To compute how often an atom hops into a neighbouring vacancy, one places a dividing plane through the saddle point and counts outward crossings in thermal equilibrium. Some crossings belong to trajectories that turn back, so the count exceeds the true rate by $1/f$, where $f$ is the transmitted fraction. The best plane has its normal along the unstable mode, the collective motion that grows as $e^{\kappa t}$ at the saddle. A simpler plane watches the jumping atom alone and ignores its neighbours. Is it good enough if the uncorrected rate may be at most 25% too high?

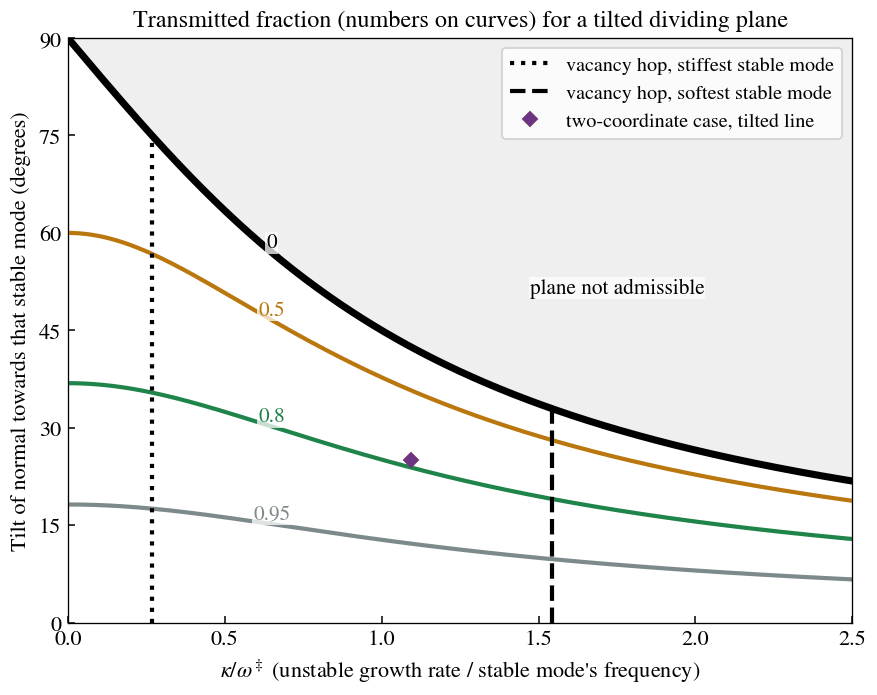

The requirement means $f\ge 1/1.25=0.8$, so the plane must lie on or below the green curve. The vertical axis gives the angle $\theta$ between the plane's normal and the unstable mode, measured in mass-weighted coordinates. The horizontal axis describes the stable mode towards which the normal leans, of angular frequency $\omega^\ddagger$. For small motions about the saddle,

$$
f^2=\cos^2\theta-\left(\frac{\kappa}{\omega^\ddagger}\right)^2\sin^2\theta .
$$

The second term makes soft modes costly. Moving along a tilted plane in the stable direction also carries the system off the ridge, down one side or the other. A soft mode allows wide thermal excursions, so many crossings are counted far from the ridge, where the destination is often already settled.

The two vertical lines mark the softest and stiffest stable modes of a model vacancy hop: classical atoms with a Morse pair attraction, 233 of them mobile inside a frozen host. The parameters do not represent a particular metal. A real tilt generally leans towards many modes at once, and its $f^2$ is then a weighted average of the single-mode values at the same angle. The dashed line therefore gives the worst case. Read the height at which it meets the green curve: any plane tilted by less than this meets the requirement, whatever mixture of modes is involved.

Now place the simple plane on the figure. In this model the jumping atom carries 0.935 of the squared, normalized unstable mode. If the normal follows that atom's part of the motion and has no component on the neighbours, then

$$
\cos\theta=\sqrt{0.935}=0.967,\qquad \theta\approx15^\circ .
$$

Compare this with the height you read. The simple plane passes, and we did not need to know which stable modes it mixes in.

Suppose the permitted excess is cut to about 5%, which makes the grey curve the limit. At $15^\circ$ the dotted line is still below that curve, but the dashed line is above it. The answer now depends on the mixture, so there are two sound choices: work out the tilt's components along the stable modes, or align the plane with the full unstable mode. A third course is to keep the simple plane and multiply the count by $f$; within the harmonic saddle region, the corrected rate is the same for every admissible plane.

The choice should be checked again when the model is enlarged, since releasing more of the host can introduce softer modes and move the dashed line to the right. Follow the green curve until it has fallen to $15^\circ$, near $\kappa/\omega^\ddagger=2.1$. With $\kappa/2\pi=3.08$ THz, this corresponds to a stable frequency of

$$
\frac{3.08\ \text{THz}}{2.1}\approx1.5\ \text{THz}.
$$

If $\kappa$ and the jumping atom's share stay the same, the 25% guarantee holds until the softest saddle mode drops below this value. Beyond that point the simple plane may still be adequate, but only its actual mixture of modes can show it.

The spacing of the curves also advises against designing close to the limit. Along the dashed line, only about $5^\circ$ separates $f=0.5$ from the black boundary, where the energy no longer rises along one direction in the plane and the harmonic count diverges. A modest alignment error there can turn a poor plane into an unusable one.